\section*{Average failure probability of $M$-out-of-$N$ voting with common cause}

\subsection*{Premises and conventions}

I consider $N$ identical detector channels whose trip signals are voted. In $M$-out-of-$N$ voting, with $1\le M\le N$, the protective action follows when at least $M$ channels call for it. My premises are:

\begin{enumerate}
\item A dangerous undetected failure leaves a channel unable to call for a trip, and it stays hidden until the next proof test. Each channel suffers such failures at the constant rate $\lambda$.
\item All channels are tested together at intervals $T$. The test finds every failure, repair restores the channel to as-new condition, and test and repair take no time. Each interval therefore starts at $t=0$ with $N$ working channels.
\item A fraction $\beta$ of the rate, with $0<\beta<1$, belongs to a common event that disables all $N$ channels at once. The rest, $(1-\beta)\lambda$, belongs to failures that strike each channel separately. The common event and the $N$ separate failures have independent, exponentially distributed waiting times.
\item The voting logic and the shut-off valve are perfect, so that I count detector failures alone.
\end{enumerate}

Let $U(t)$ be the probability that the voted group is unable to trip at time $t$ after a test. The quantity I want is its time average,
\begin{equation}
\mathrm{PFD}_{\mathrm{avg}}=\frac1T\int_0^T U(t)\,dt .
\end{equation}
This is the probability that a demand goes unanswered if the demand falls at a time uniformly distributed over the interval and independent of the failures.

\subsection*{How many failures disable the vote}

With $k$ channels failed, $N-k$ still work. The trip is lost when $N-k<M$, that is, when $k\ge N-M+1$. I therefore define
\begin{equation}
r=N-M+1 ,
\end{equation}
the smallest number of failed channels that disables the group. It follows that $N-r=M-1$, which I need below.

\subsection*{The unavailability at time $t$}

I abbreviate
\begin{equation}
x=(1-\beta)\lambda t,\qquad y=\beta\lambda t,\qquad x+y=\lambda t .
\end{equation}
By time $t$ a given channel has failed separately with probability $p=1-e^{-x}$, and the common event has occurred with probability $Q=1-e^{-y}$. The number of separate failures is binomial, so the probability that they alone disable the vote is
\begin{equation}
P=\sum_{k=r}^{N}\binom{N}{k}p^k(1-p)^{N-k}.
\end{equation}
The group can trip if the common event has not occurred and fewer than $r$ separate failures have. These two conditions are independent, hence
\begin{equation}
U=1-(1-Q)(1-P)=Q+(1-Q)P .
\end{equation}
Under the premises this holds for any $\lambda t$. The next step is to simplify it for small $\lambda T$ while keeping control of the error.

\subsection*{An upper bound}

At least $r$ separate failures means that some set of $r$ channels has failed completely. There are $\binom Nr$ such sets, each with probability $p^r$, and the union bound gives $P\le\binom Nr p^r$. Since $1-e^{-x}\le x$ and $1-e^{-y}\le y$,
\begin{equation}
U\le Q+P\le y+\binom Nr x^r\equiv U_0(t).
\end{equation}

\subsection*{A matching lower bound}

For the common event, $1-e^{-y}\ge y-y^2/2$, so
\begin{equation}
Q\ge y\left(1-\frac y2\right).
\end{equation}
For the separate failures I keep just the term $k=r$ of the binomial sum. With $1-p=e^{-x}$, $1-Q=e^{-y}$ and $N-r=M-1$,
\begin{equation}
(1-Q)P\ge\binom Nr p^r\,e^{-(M-1)x-y}.
\end{equation}
Two estimates are needed for $t>0$. First, $p/x\ge1-x/2$, and Bernoulli's inequality turns this into $(p/x)^r\ge1-rx/2$. Second, $e^{-(M-1)x-y}\ge1-(M-1)x-y$. Both left-hand sides lie between 0 and 1. For two such numbers $A$ and $B$, the inequality $(1-A)(1-B)\ge0$ gives $AB\ge1-(1-A)-(1-B)$. Therefore
\begin{equation}
(1-Q)P\ge\binom Nr x^r\left[1-\left(\frac r2+M-1\right)x-y\right].
\end{equation}
I now set
\begin{equation}
K=\max\left(1,\ \frac r2+M-1\right).
\end{equation}
The subtracted terms in the bracket are at most $K(x+y)=K\lambda t$, and $y/2$ is also at most $K\lambda t$. Adding the two lower bounds and joining the upper one, I get
\begin{equation}
(1-K\lambda t)\,U_0(t)\le U(t)\le U_0(t).
\end{equation}

\subsection*{The average over the test interval}

The average of $U_0$ needs one elementary integral for each term:
\begin{equation}
\frac1T\int_0^T\beta\lambda t\,dt=\frac{\beta\lambda T}{2},
\qquad
\frac1T\int_0^T\left[(1-\beta)\lambda t\right]^r dt=\frac{\left[(1-\beta)\lambda T\right]^r}{r+1}.
\end{equation}
So the approximation is
\begin{equation}
\boxed{\ \mathrm{PFD}_0=\binom Nr\frac{\left[(1-\beta)\lambda T\right]^r}{r+1}+\frac{\beta\lambda T}{2},\qquad r=N-M+1\ }
\end{equation}
Because $t\le T$ and $U_0\ge0$, averaging the two-sided bound gives
\begin{equation}
(1-K\lambda T)\,\mathrm{PFD}_0\le\mathrm{PFD}_{\mathrm{avg}}\le\mathrm{PFD}_0 .
\end{equation}
Thus $\mathrm{PFD}_{\mathrm{avg}}/\mathrm{PFD}_0\to1$ as $\lambda T\to0$ at fixed $M$, $N$ and $\beta$, and for finite $\lambda T$ the boxed expression errs on the high side.

Three notes to myself:

\begin{itemize}
\item For $M=N=1$ I have $r=1$, and the two terms add to $\lambda T/2$. The split by $\beta$ drops out, as it must for a single channel.
\item The average has to be taken after raising to the power $r$. Inserting the mean single-channel value $(1-\beta)\lambda T/2$ into $\binom Nr(\cdot)^r$ would give a separate-failure term too small by the factor $(r+1)/2^r$, which is $3/4$ for $r=2$.
\item The boxed sum is accurate relative to the whole, but it is no consistent power series in $\lambda T$. The average of $Q$ continues with $-(\beta\lambda T)^2/6$. At fixed $\beta$ this omitted term has the same order as the separate-failure term for $r=2$, and a lower order for $r\ge3$.
\end{itemize}

\subsection*{The common-cause floor}

From $U=Q+(1-Q)P$ I read off $U\ge Q$, whatever $M$ and $N$ are. Averaging $Q$ gives
\begin{equation}
\mathrm{PFD}_{\mathrm{avg}}\ge F=1-\frac{1-e^{-z}}{z},\qquad z=\beta\lambda T ,
\end{equation}
and the bounds $y-y^2/2\le Q\le y$ place this floor between $z/2-z^2/6$ and $z/2$.

The floor is approached when I add channels at fixed $M$, $\beta$, $\lambda$ and $T$. The separate failures disable the vote when at most $M-1$ channels survive them, so at $t=T$
\begin{equation}
P(T)=\sum_{j=0}^{M-1}\binom Nj(1-p)^j p^{N-j}\le\sum_{j=0}^{M-1}N^j p^{N-j}\to0\qquad(N\to\infty),
\end{equation}
because $p<1$. Failures accumulate between tests, so $P(t)\le P(T)$, and the average of $P$ vanishes too. What remains is $F$.

For $r>1$ the floor is also the leading term at small $\lambda T$. The ratio of the separate-failure term to the common-cause term is
\begin{equation}
\rho=\frac{2}{(r+1)\beta}\binom Nr(1-\beta)^r(\lambda T)^{r-1},
\end{equation}
which tends to zero with $\lambda T$ when $r>1$. For $r=1$ both terms are linear in $\lambda T$ and $\rho$ stays constant. Since $F$ depends on the product $\beta\lambda T$ alone and increases with it, lowering the floor means lowering that product.

\subsection*{Two-out-of-three exhaust flow switches}

I apply this to a model fluorine cabinet with three exhaust flow switches. The fluorine supply is shut off when at least two switches report loss of flow. The dangerous failure is a switch that goes on reporting flow after the exhaust has stopped. Here $N=3$, $M=2$ and $r=2$, so that
\begin{equation}
\mathrm{PFD}_0=\left[(1-\beta)\lambda T\right]^2+\frac{\beta\lambda T}{2}.
\end{equation}

For this vote the average can also be done without approximation. Write $a=(1-\beta)\lambda$ and $g=\beta\lambda$. From $P=3p^2-2p^3$ and $p=1-e^{-at}$ I get $1-P=3e^{-2at}-2e^{-3at}$, hence
\begin{equation}
U(t)=1-3e^{-(2a+g)t}+2e^{-(3a+g)t},
\end{equation}
\begin{equation}
\mathrm{PFD}_{\mathrm{avg}}=1-3\,\frac{1-e^{-(2a+g)T}}{(2a+g)T}+2\,\frac{1-e^{-(3a+g)T}}{(3a+g)T}.
\end{equation}

The test interval is 1 year. I assume a dangerous undetected rate of 0.02 per year for each switch and a common-cause fraction of 0.1. The results belong to this model cabinet:

\begin{itemize}
\item separate failures: 0.0324\%;
\item common cause: 0.100\%;
\item boxed sum: 0.1324\%;
\item average without approximation: 0.1316\%.
\end{itemize}

The boxed sum exceeds the unapproximated average by 0.63\% of the latter, inside the bound set by $K=2$. The ratio $\rho$ is 0.324, so the common cause is the larger part.

Now I add a fourth switch and keep the requirement of two votes, with $\beta$ unchanged. Then $r=3$, and the separate-failure term becomes $\left[(1-\beta)\lambda T\right]^3$, or 5.83 × 10⁻⁴\%. It has shrunk by a factor of 55.6. The boxed sum falls from 0.1324\% to 0.1006\%, a factor of 1.32, and it cannot follow the separate-failure term further down: the floor $F$ is 0.09993\%, however many switches are added.

Both votes close in on the common-cause floor as the test interval is shortened, and the fourth switch keeps the average near the floor up to longer intervals. The curves show the average failure probability against $T$, with $\lambda$ held at 0.02 per year and $\beta$ at 0.1. For two out of three the boxed sum is drawn as well, and it rises visibly above the unapproximated average at long intervals.

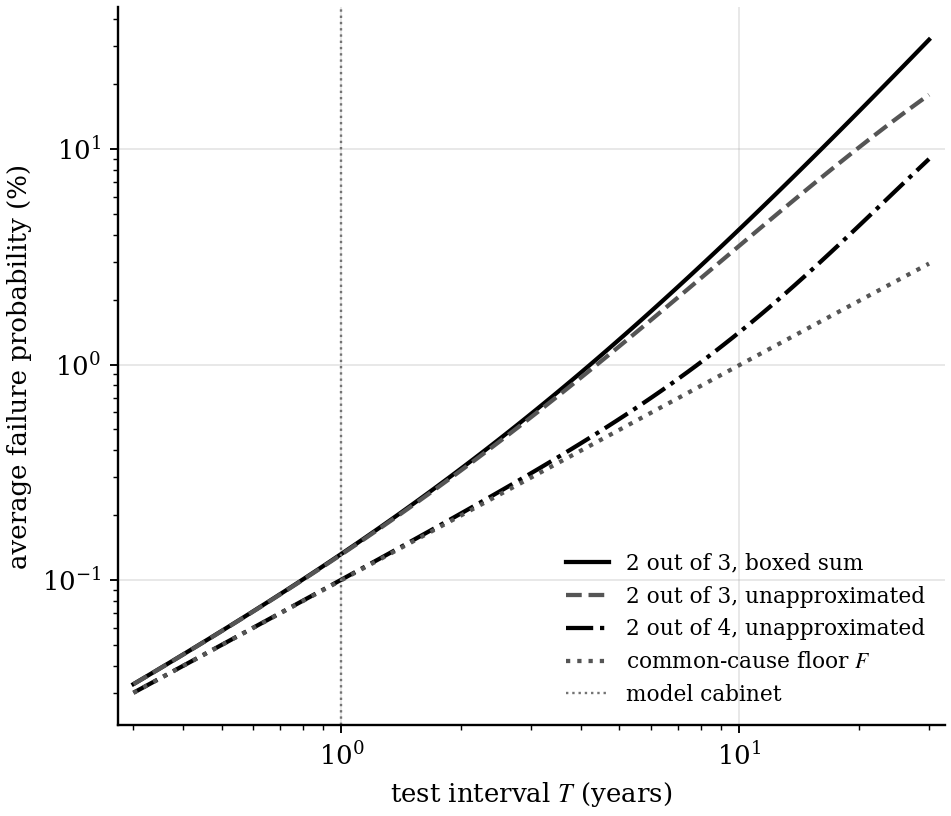

